Retention of stored charge: logarithmic decay and loss of initial-state memory

A floating gate that leaks through an oxide with an exponential current-voltage characteristic loses voltage as the logarithm of time. Cells that start at different voltages approach one another, and late in the decay their difference falls as 1/t.

SETTING AND CONVENTIONS

The cell is a model floating-gate cell with a cycled tunnel oxide 8 nm thick. It stores electrons. The control gate, source, drain and body are held at fixed potentials, and so is the silicon surface under the oxide.

- V(t) is the magnitude of the voltage across the tunnel oxide at time t after programming.
- Q is the magnitude of the stored charge.
- C is the total capacitance of the floating gate, taken as constant, so that dQ = C dV.
- I is the magnitude of the leakage current through the tunnel oxide. It is the only path by which charge leaves, so dQ/dt = −I.

The leakage of the cycled oxide is described by an empirical fit:

I(V) = I₀ exp(V/V₀), with I₀ > 0 and V₀ > 0. (1)

The fit is used inside a voltage window V_min ≤ V ≤ V_max with V_min > 0. The prefactor I₀ comes from extrapolating the fit to V = 0, which lies outside the window. It is therefore a fit parameter and not the leakage at zero voltage. The symbol I(0) means something else: the current at time t = 0, which is I₀ exp(V(0)/V₀).

Charge balance and the fit together give the equation of motion:

C dV/dt = −I₀ exp(V/V₀). (2)

For the mathematics, law (1) is extended to all V. A trajectory inside the window depends on the law inside the window alone, so the extension does not alter it there. The limit t → ∞ below is a limit of the extended law. For the cell itself, the formulas apply until V reaches V_min.

THE RESULT

V(t) = V(0) − V₀ ln(1 + t/t*), with t* = C V₀/I(0). (3)

Take two cells with the same C, I₀ and V₀, and with V₁(0) > V₂(0). Their time constants are t₁ = C V₀/I₁(0) and t₂ = C V₀/I₂(0). The higher voltage drives the larger current, so t₁ < t₂. Then

V₁(t) − V₂(t) = V₀ ln[(t + t₂)/(t + t₁)], (4)

and t·(V₁ − V₂) → V₀ (t₂ − t₁) as t → ∞. (5)

ROUTE A: ADD UP THE TIME SPENT AT EACH VOLTAGE

Step A1. Make voltage the independent variable. The current is positive, so V falls strictly with time and each voltage is passed once. Equation (2) then gives the time spent in a small voltage interval:

dt = −(C/I₀) exp(−V/V₀) dV.

Step A2. Integrate from the starting voltage V(0) down to V. Reversing the limits removes the minus sign:

t = (C/I₀) ∫ exp(−u/V₀) du, with u running from V to V(0),

t = (C V₀/I₀) [exp(−V/V₀) − exp(−V(0)/V₀)]. (6)

Step A3. Take the factor exp(−V(0)/V₀) out of the bracket. Its product with C V₀/I₀ is C V₀/I(0) = t*, so

t = t* {exp[(V(0) − V)/V₀] − 1}.

Step A4. Solve for V. Adding t* to both sides and dividing by t* gives exp[(V(0) − V)/V₀] = 1 + t/t*. The logarithm of this is equation (3).

Step A5. Compare two cells. The last term of equation (6), multiplied by its prefactor, is t*. Moving it to the left gives

t + t* = (C V₀/I₀) exp(−V/V₀),

V(t) = V₀ ln(C V₀/I₀) − V₀ ln(t + t*). (7)

In the logarithms of (7), times are measured in one common unit. The first term is the same for both cells. The starting voltage enters through t* alone, as an addition to the elapsed time. Subtracting (7) for cell 2 from (7) for cell 1 gives equation (4).

Step A6. Find the late-time behaviour. Write the logarithm in (4) as an integral:

ln[(t + t₂)/(t + t₁)] = ∫ dx/(t + x), with x running from t₁ to t₂.

Over this range the integrand lies between 1/(t + t₂) and 1/(t + t₁). Therefore

V₀ (t₂ − t₁)/(t + t₂) < V₁ − V₂ < V₀ (t₂ − t₁)/(t + t₁). (8)

Multiplied by t, both bounds tend to V₀ (t₂ − t₁), which proves (5). The bounds themselves hold at every t ≥ 0, so they can be used inside the window without taking any limit.

ROUTE B: SHIFT THE VOLTAGE AND RESTART THE CLOCK

This route does not integrate the equation of motion over voltage. It uses two properties of the whole family of decay curves and finds the one shape that is compatible with both.

Step B1. Shifting the voltage rescales time. Let V(t) solve equation (2), and define a new curve W(t) = a + V(λt), where a is any constant voltage and λ = exp(a/V₀). Differentiating, and using (2) at the time λt, gives

C dW/dt = −λ I₀ exp[V(λt)/V₀] = −I₀ exp{[V(λt) + a]/V₀} = −I₀ exp(W/V₀).

So W also solves (2), and it starts at V(0) + a. The right side of (2) has a continuous derivative with respect to V, so the uniqueness theorem for ordinary differential equations allows one solution for each starting voltage. The curve that starts at V(0) + a is therefore a + V(λt).

The solution also exists for every t ≥ 0. V falls, so the current never exceeds I(0), and the rate of fall never exceeds I(0)/C. The voltage thus stays finite at every finite time.

Step B2. A decay can be restarted at any moment. Equation (2) does not contain t explicitly. A cell that has decayed for a time s therefore continues exactly as a fresh cell programmed to the voltage V(s).

Step B3. Combine the two properties. Define the factor by which the current has dropped:

g(t) = I(0)/I(t) = exp{[V(0) − V(t)]/V₀}, so that g(0) = 1.

At time s the voltage is V(0) + a with a = −V₀ ln g(s), which means exp(a/V₀) = 1/g(s). Restart the clock there and let a further time t pass. By steps B1 and B2,

V(t + s) = −V₀ ln g(s) + V(t/g(s)).

Subtract both sides from V(0), divide by V₀ and take the exponential:

g(t + s) = g(s) g(t/g(s)). (9)

Step B4. Solve this functional equation. Differentiate (9) with respect to t and then set t = 0. The inner derivative contributes 1/g(s), which cancels the factor g(s) in front:

g′(s) = g(s) · g′(0)/g(s) = g′(0).

The slope of g is the same at every s. With g(0) = 1 it follows that g(s) = 1 + g′(0) s.

Step B5. Fix the slope from the first instant of the decay. From the definition of g and from (2),

g′(0) = −V′(0)/V₀ = I(0)/(C V₀) = 1/t*.

Hence g(t) = 1 + t/t*. Taking the logarithm of the definition of g gives equation (3).

Step B6. Compare two cells by a delay. Cell 1 starts higher and passes the voltage V₂(0) after a delay θ. At that moment its factor g equals exp{[V₁(0) − V₂(0)]/V₀}. This ratio is also I₁(0)/I₂(0) = t₂/t₁. Setting 1 + θ/t₁ = t₂/t₁ gives

θ = t₂ − t₁.

By the restart property, cell 2 follows the curve of cell 1 with this fixed lead: V₂(t) = V₁(t + θ). Equation (3) then gives

V₁(t) − V₂(t) = V₁(t) − V₁(t + θ) = V₀ ln[1 + θ/(t + t₁)].

This is equation (4), because t + t₁ + θ = t + t₂. Since ln(1 + x)/x → 1 as x → 0, multiplying by t gives the limit V₀ θ, which is (5). The difference in starting voltage has become a fixed difference in time on a curve that keeps flattening.

WHAT EACH ROUTE ASSUMES

Both routes assume:

- one leakage path, with a current set by the present voltage V;
- charge treated as a continuous quantity;
- constant C, I₀ and V₀ during the decay;
- voltages inside the window of the fit;
- for the comparison of two cells, the same C, I₀ and V₀ in both.

The last condition matters for convergence. If the cells share C and V₀ but have prefactors I₀₁ and I₀₂, equation (7) gives V₁ − V₂ → V₀ ln(I₀₂/I₀₁) in the extended law. The memory of the starting voltages still fades, but the difference between the oxides remains.

Route A needs a positive current, so that time can be written as a function of voltage. The exponential form enters when the integral is evaluated. The method therefore carries over in two ways:

- For any positive, continuous I(V) and differential capacitance C(V) = dQ/dV, the elapsed time is the integral of C(V)/I(V) from V to V(0).
- If the leakage is multiplied by a known positive function of time h(t), the variables still separate. In (3), t is then replaced by the integral of h from 0 to t, with t* = (C V₀/I₀) exp(−V(0)/V₀), which does not contain h.

Route B needs more symmetry. The shift in step B1 uses the exponential law together with a constant C. The restart in step B2 requires that the law contain no explicit time, so a drifting prefactor h(t) breaks it in ordinary clock time. The route also uses uniqueness of the solution. In return, it needs no integral over voltage, and the size of the current enters once, through the initial slope.

HOW MUCH OF THE INITIAL STATE SURVIVES

Differentiate (7) with respect to V(0), using dt*/dV(0) = −t*/V₀:

∂V(t)/∂V(0) = t*/(t + t*) = 1/(1 + t/t*). (10)

To first order, a small change in the programmed voltage survives at time t with this fraction of its original size. Read backwards, a small error in the voltage measured at time t is multiplied by 1 + t/t* when the programmed voltage is inferred from it.

A MODEL CELL IN NUMBERS

The following parameters are assumed: C = 3 × 10⁻¹⁷ F, V₀ = 0.2 V, a leakage of 10⁻²⁴ A at V = 2 V, and a fit window from 1 V to 2.5 V. All results below belong to this model.

Cell 1 is programmed to 2.4 V and cell 2 to 2 V. Divided by the oxide thickness, these voltages are mean fields of 0.300 V/nm and 0.250 V/nm. The time constants are t₁ = 8.12 × 10⁵ s and t₂ = 6.00 × 10⁶ s. Equation (3) gives:

- t = 0: V₁ = 2.4000 V, V₂ = 2.0000 V, difference 0.400 V
- t = 10⁶ s: V₁ = 2.2395 V, V₂ = 1.9692 V, difference 0.270 V
- t = 10⁷ s: V₁ = 1.8822 V, V₂ = 1.8038 V, difference 0.0784 V
- t = 10⁸ s: V₁ = 1.4357 V, V₂ = 1.4257 V, difference 0.0100 V
- t = 3 × 10⁸ s: V₁ = 1.2171 V, V₂ = 1.2136 V, difference 0.00342 V

At the last time, the 1/t form V₀ (t₂ − t₁)/t gives 0.00346 V for the difference. The bounds (8) are 0.00339 V and 0.00345 V.

Cell 2 has the lower voltage and leaves the window first. Setting V₂ = V_min in (3) puts this at 8.84 × 10⁸ s, later than the last time listed, so every value above lies inside the window.

Cell 1, programmed to 2.4 V, is compared with cell 2, programmed to 2 V, by plotting equation (3) for both against time on a logarithmic axis. Both cells have C = 3 × 10⁻¹⁷ F, V₀ = 0.2 V and a leakage of 10⁻²⁴ A at 2 V. Each voltage stays almost level well before its own time constant and bends down around it, and at late times the two curves merge into a common, nearly straight line.

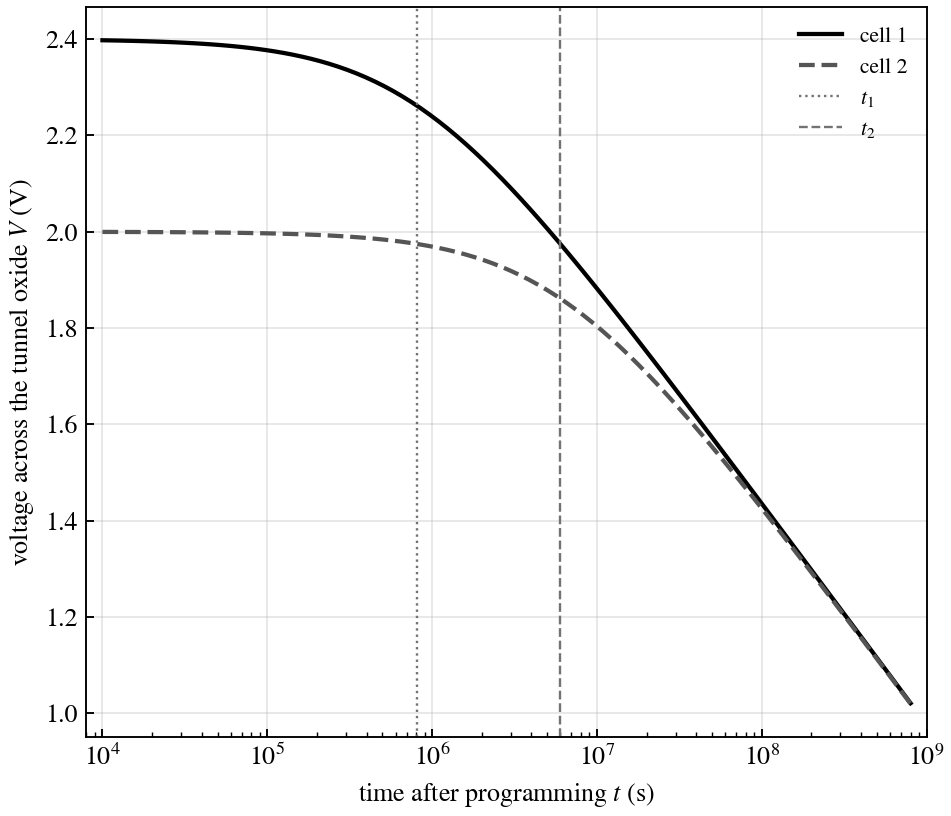

By (7), each tenfold increase of t + t* costs V₀ ln 10 = 0.461 V, whatever the starting voltage. By (10), the fraction of a small change in the programmed voltage of cell 1 that survives at the last time is 0.00270.